# Oxidation of silicon carbide: closed growth law with a decaying initial rate

**The passage under comment.** For constants $r_0>0$, $C>0$ and $L>0$, the growth equation

$$\frac{dX}{dt}=r_0+C\,e^{-X/L},\qquad X(0)=0, \tag{1}$$

has the solution

$$X(t)=L\ln\!\left[\left(1+\frac{C}{r_0}\right)e^{r_0t/L}-\frac{C}{r_0}\right], \tag{2}$$

and its late linear branch extrapolates to the apparent initial thickness

$$X_a=L\ln\!\left(1+\frac{C}{r_0}\right). \tag{3}$$

The comments below derive this passage and draw its consequences.

## 1. The growth equation: what is assumed

$X$ is the thickness of a planar oxide on one face of the crystal, here the Si face. Time $t$ runs from the moment at which the oxide-free face meets the oxygen. Temperature and O₂ pressure are held fixed during the run, so that $r_0$, $C$ and $L$ are constants.

Equation (1) is the kinetic premise. It is not derived here from transport or from surface reactions; the task is to deduce what it implies.

Both $r_0$ and $C$ are rates of thickness growth, and $L$ is a length. Two pure numbers and a scaled time will shorten the algebra:

$$\beta=\frac{C}{r_0},\qquad q=\frac{C}{r_0+C}=\frac{\beta}{1+\beta},\qquad \tau=\frac{r_0t}{L}.$$

From $\beta>0$ follows $0<q<1$, and $1-q=1/(1+\beta)$.

The rate at the bare surface is $r_0+C$. Hence $C$ is the excess of the initial rate over $r_0$, and not the initial rate itself.

## 2. The decay of the excess rate: in thickness, not in time

The excess rate $Ce^{-X/L}$ falls by a factor $e$ whenever the oxide gains a thickness $L$. The time needed for that gain depends on how fast the oxide is growing. Replacing $e^{-X/L}$ by an exponential of $t$ would therefore change the premise. The true dependence of the excess on time is a result, and comment 7 gives it.

## 3. Separating the variables: why the division is allowed

Write $f(X)=r_0+Ce^{-X/L}$. Both terms are positive for every real $X$, so $f(X)>0$ and division by $f$ is permitted. Along any solution

$$\frac{1}{f(X(t))}\frac{dX}{dt}=1 .$$

Integrate from $0$ to $t$ and change the variable from time to thickness. The lower limit is $X(0)=0$, and the result is

$$t=T(X),\qquad T(X)=\int_0^X\frac{dx}{r_0+Ce^{-x/L}}. \tag{4}$$

This step also settles existence and uniqueness. The integrand is positive, so $T$ increases strictly. For $x\ge0$ the denominator is at most $r_0+C$, which gives $T(X)\ge X/(r_0+C)$, and so $T$ grows without bound. Each $t\ge0$ thus belongs to one thickness $X\ge0$. The inverse function of $T$ has the derivative $1/T'(X)=f(X)$ and starts at zero, so it solves (1). Since every solution must obey (4), there is no second one.

## 4. The integral: a substitution

The integrand in (4) has an exponential in its denominator. Multiply numerator and denominator by $e^{x/L}$:

$$\frac{1}{r_0+Ce^{-x/L}}=\frac{e^{x/L}}{r_0e^{x/L}+C}.$$

The derivative of the new denominator is $(r_0/L)e^{x/L}$. The numerator is therefore $L/r_0$ times that derivative, and the integral is a logarithm:

$$T(X)=\frac{L}{r_0}\Big[\ln\!\left(r_0e^{x/L}+C\right)\Big]_0^X
=\frac{L}{r_0}\ln\frac{r_0e^{X/L}+C}{r_0+C}. \tag{5}$$

The lower limit supplies the denominator $r_0+C$. If it is dropped, the formula no longer gives $T(0)=0$.

Equation (5) is useful in its own right: it gives the oxidation time for a target thickness without any root search.

## 5. Solving for $X$: the inversion and its logarithm

Set $T(X)=t$ in (5), multiply by $r_0/L$ and exponentiate:

$$r_0e^{X/L}+C=(r_0+C)e^{r_0t/L}.$$

Subtract $C$ and divide by $r_0$:

$$e^{X/L}=(1+\beta)e^{\tau}-\beta. \tag{6}$$

The logarithm of (6), times $L$, is the growth law (2).

The right side of (6) is a difference, so its sign needs a check. Rewrite it as

$$(1+\beta)e^\tau-\beta=1+(1+\beta)(e^\tau-1).$$

For $\tau\ge0$ this is at least 1. The logarithm is then real and nonnegative, and it vanishes at $\tau=0$, as the initial condition requires.

## 6. The closed form: the linear equation behind the law

There is a second route, which shows why the nonlinear equation can be solved so simply. Let $u=e^{X/L}$. The chain rule and (1) give

$$\frac{du}{dt}=\frac{u}{L}\left(r_0+\frac{C}{u}\right)=\frac{r_0u+C}{L}=\frac{r_0}{L}(u+\beta).$$

The factor $u$ from the chain rule cancels the $1/u$ in the excess rate. What remains is linear in $u$. The shifted quantity $u+\beta$ obeys

$$\frac{d(u+\beta)}{dt}=\frac{r_0}{L}(u+\beta),$$

so it grows as $e^{r_0t/L}$. At $t=0$ the thickness is zero, hence $u=1$ and $u+\beta=1+\beta$. Thus $u+\beta=(1+\beta)e^\tau$, which is (6) again.

The two appearances of $C/r_0$ in (2) now have separate origins. The one inside $1+C/r_0$ comes from the initial value of the shifted variable. The subtracted one undoes the shift.

## 7. Checking the solution: the rate as a function of time

Differentiate (2):

$$\frac{dX}{dt}=L\,\frac{(1+\beta)(r_0/L)e^\tau}{(1+\beta)e^\tau-\beta}
=\frac{r_0(1+\beta)e^\tau}{(1+\beta)e^\tau-\beta}.$$

On the other side of (1), equation (6) gives

$$r_0+Ce^{-X/L}=r_0+\frac{r_0\beta}{(1+\beta)e^\tau-\beta}
=\frac{r_0(1+\beta)e^\tau}{(1+\beta)e^\tau-\beta}.$$

The two sides agree. Division of numerator and denominator by $(1+\beta)e^\tau$ leaves the compact form

$$\frac{dX}{dt}=\frac{r_0}{1-q\,e^{-r_0t/L}}. \tag{7}$$

At $t=0$ it gives $r_0/(1-q)=r_0(1+\beta)=r_0+C$. As $t\to\infty$ it tends to $r_0$.

The excess rate in time is

$$\frac{dX}{dt}-r_0=r_0\,\frac{q e^{-\tau}}{1-q e^{-\tau}}.$$

Its denominator changes with time, so the excess is not a single exponential in $t$. At late times the denominator tends to 1, and the excess divided by $r_0qe^{-r_0t/L}$ tends to 1. The late time constant is $L/r_0$; it does not contain $C$.

## 8. The late linear branch: a limit of the difference

That $dX/dt$ tends to $r_0$ does not by itself prove that a straight asymptote exists. A function such as $r_0t+L\ln(1+t/t_0)$, with a constant time $t_0>0$, has the same limiting slope, yet its distance from the line $r_0t$ grows without bound. What must be shown is that $X(t)-r_0t$ has a finite limit.

Take the growing factor out of the logarithm in (2):

$$(1+\beta)e^\tau-\beta=(1+\beta)e^\tau\left(1-q e^{-\tau}\right).$$

All three factors on the right are positive, so the logarithm splits. With $L\tau=r_0t$,

$$X(t)=r_0t+L\ln(1+\beta)+L\ln\!\left(1-q e^{-r_0t/L}\right). \tag{8}$$

This is an identity for every $t\ge0$. The last term tends to zero as $t\to\infty$, so

$$\lim_{t\to\infty}\,[X(t)-r_0t]=L\ln\!\left(1+\frac{C}{r_0}\right)=X_a .$$

The asymptote is $X_{\rm lin}(t)=r_0t+X_a$, and its value at $t=0$ is (3).

## 9. The approach to the line: how late is late enough

Let $\delta(t)$ be the distance by which the curve lies below its asymptote. From (8),

$$\delta(t)=r_0t+X_a-X(t)=-L\ln\!\left(1-q e^{-r_0t/L}\right)>0. \tag{9}$$

The distance decreases steadily, from $\delta(0)=-L\ln(1-q)=X_a$ to zero. The curve therefore approaches the line from below.

For $0<y<1$ the inequality $-\ln(1-y)\le y/(1-y)$ holds. Put $y=qe^{-\tau}$ and use $1-y\ge1-q$:

$$\delta(t)\le \frac{Lq}{1-q}\,e^{-r_0t/L}=\frac{LC}{r_0}\,e^{-r_0t/L}.$$

For a chosen tolerance $\varepsilon$ with $0<\varepsilon<X_a$, equation (9) can also be solved without a bound. Setting $\delta=\varepsilon$ gives $qe^{-\tau}=1-e^{-\varepsilon/L}$, hence

$$t_\varepsilon=\frac{L}{r_0}\ln\frac{q}{1-e^{-\varepsilon/L}}. \tag{10}$$

After $t_\varepsilon$ the thickness stays within $\varepsilon$ of the line.

## 10. The apparent initial thickness: no oxide is present at the start

The premise $X(0)=0$ stands throughout, so $X_a$ is not an oxide thickness at $t=0$. It is the thickness contributed by the excess rate over the whole run. To see this, integrate the excess over time and use $dt=dX/f(X)$:

$$\int_0^\infty Ce^{-X(t)/L}\,dt=\int_0^\infty\frac{Ce^{-x/L}}{r_0+Ce^{-x/L}}\,dx .$$

The numerator is $-L$ times the derivative of the denominator. Therefore

$$\int_0^\infty\frac{Ce^{-x/L}}{r_0+Ce^{-x/L}}\,dx=-L\Big[\ln\!\left(r_0+Ce^{-x/L}\right)\Big]_0^\infty
=L\ln\frac{r_0+C}{r_0}=X_a .$$

The intercept also differs in general from the decay length. The two coincide if $\ln(1+C/r_0)=1$, that is, if $C/r_0=e-1$. For a larger ratio $X_a$ exceeds $L$; for a smaller one it falls short.

## 11. Extrapolation: a chord gives too small an intercept

Suppose that a straight line is drawn through two points of the curve at finite times $t_1<t_2$. Its slope is

$$s=\frac{X(t_2)-X(t_1)}{t_2-t_1},$$

and it meets the thickness axis at $c=X(t_1)-s\,t_1$. By the mean value theorem $s$ equals the growth rate at some time between $t_1$ and $t_2$. Equation (7) shows that this rate exceeds $r_0$, so $s>r_0$. By (9), $X(t_1)<r_0t_1+X_a$. Together, for $t_1>0$,

$$c<r_0t_1+X_a-s\,t_1<X_a. \tag{11}$$

A chord thus overestimates the linear rate and underestimates the apparent initial thickness. 

## 12. Parameters from the plot: what the line leaves open

The asymptote has two data, the slope $r_0$ and the intercept $X_a$. The law has three parameters. For any chosen $L>0$ the value

$$C=r_0\left(e^{X_a/L}-1\right)$$

reproduces the same asymptote. The late branch alone therefore cannot separate $C$ from $L$.

One further datum suffices. If the initial rate $R_i=r_0+C$ is known, with $R_i>r_0$, then $1+C/r_0=R_i/r_0$ and

$$C=R_i-r_0,\qquad L=\frac{X_a}{\ln(R_i/r_0)}. \tag{12}$$

## 13. Early growth: the first correction to the linear term

Differentiate (1) once more in time:

$$\frac{d^2X}{dt^2}=-\frac{C}{L}e^{-X/L}\frac{dX}{dt}<0 .$$

The growth curve is concave throughout. At $t=0$ the second derivative is $-C(r_0+C)/L$, and Taylor's theorem gives

$$X(t)=(r_0+C)t-\frac{C(r_0+C)}{2L}t^2+O(t^3).$$

The ratio of the quadratic term to the linear one has the magnitude $Ct/(2L)$. The early straight piece is thus governed by the time $L/C$, the late one by $L/r_0$.

## 14. Vanishing $r_0$: a finite limit hidden in divergent terms

Equation (2) contains $C/r_0$ twice, and each term diverges as $r_0\to0$. Collect them before taking the limit:

$$e^{X/L}=e^{r_0t/L}+C\,\frac{e^{r_0t/L}-1}{r_0}\longrightarrow1+\frac{Ct}{L}.$$

At fixed $t$ the law becomes $X=L\ln(1+Ct/L)$, which is logarithmic growth. It has no straight asymptote of finite intercept, in agreement with the divergence of $X_a$ in (3).

## 15. Another initial condition: an oxide already there

If the run starts with a thickness $X_i\ge0$ and (1) still holds, the linear equation of comment 6 starts from $u(0)=e^{X_i/L}$. Its solution is

$$X(t)=L\ln\!\left[\left(e^{X_i/L}+\beta\right)e^{r_0t/L}-\beta\right],$$

and the intercept becomes $L\ln(e^{X_i/L}+\beta)$. For $X_i>0$ this is less than $X_i+X_a$, because

$$e^{X_i/L}+\beta<e^{X_i/L}(1+\beta).$$

The starting oxide has already used up part of the fast regime. Subtracting $X_i$ from the measured intercept does not recover $X_a$.

## 16. Another pressure: two cases

If a change of pressure multiplies $r_0$ and $C$ by the same factor and leaves $L$ alone, then $C/r_0$ and $X_a$ stay the same, and (2) is merely rescaled in time.

If instead $r_0$ changes while $C$ and $L$ stay fixed, then

$$\frac{\partial X_a}{\partial r_0}=-\frac{LC}{r_0(r_0+C)}<0 .$$

A smaller linear rate then raises the intercept. If $L$ does not depend on pressure, the pressure dependence of the intercept thus rests on how the ratio $C/r_0$ depends on pressure.

## 17. Numerical illustration: a model Si face in O₂

Take a model Si-face oxidation at an O₂ pressure of $p=$ 0.1 atm and a fixed temperature. Let the linear rate be $r_0=kp$ with an assumed coefficient $k=$ 0.006 nm/(s atm). At this pressure and temperature let the excess rate be an assumed $C=$ 0.0054 nm/s and the decay length an assumed $L=$ 3 nm. The results below are those of the model.

The linear rate is $r_0=$ 6.00 × 10⁻⁴ nm/s, the ratio is $C/r_0=$ 9, and the late time constant is $L/r_0=$ 5000 s. Equation (3) gives

$$X_a=L\ln(1+C/r_0)=6.91\ \text{nm}.$$

Equations (2), (7) and (9) give the following values.

| $t$ (s) | $X$ (nm) | $dX/dt$ (nm/s) | $r_0t+X_a$ (nm) | $\delta$ (nm) |
|---|---|---|---|---|
| 500 | 2.16 | 0.00323 | 7.21 | 5.05 |
| 5000 | 8.70 | 8.97 × 10⁻⁴ | 9.91 | 1.21 |
| 20000 | 18.9 | 6.10 × 10⁻⁴ | 18.9 | 0.0499 |

For a tolerance of 0.1 nm, equation (10) gives $t_\varepsilon=$ 1.66 × 10⁴ s.

A chord through the last two points of the table has the slope 6.77 × 10⁻⁴ nm/s and the intercept 5.32 nm. As (11) requires, the slope lies above $r_0$ and the intercept below $X_a$. The asymptote itself starts at 6.91 nm, although the model surface carries no oxide at $t=0$.

The growth law (2) is compared here with its asymptote and with the chord through the last two points of the table, extended back to $t=0$, for $r_0=$ 6.00 × 10⁻⁴ nm/s, $C=$ 0.0054 nm/s and $L=$ 3 nm. The curve starts at zero and approaches the asymptote from below, while the steeper chord meets the thickness axis below $X_a$.

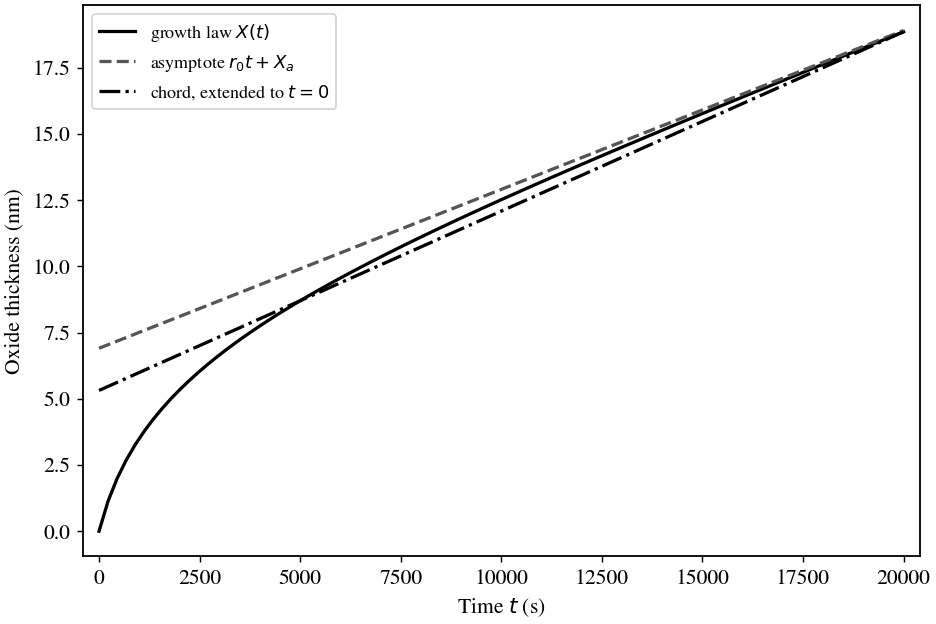

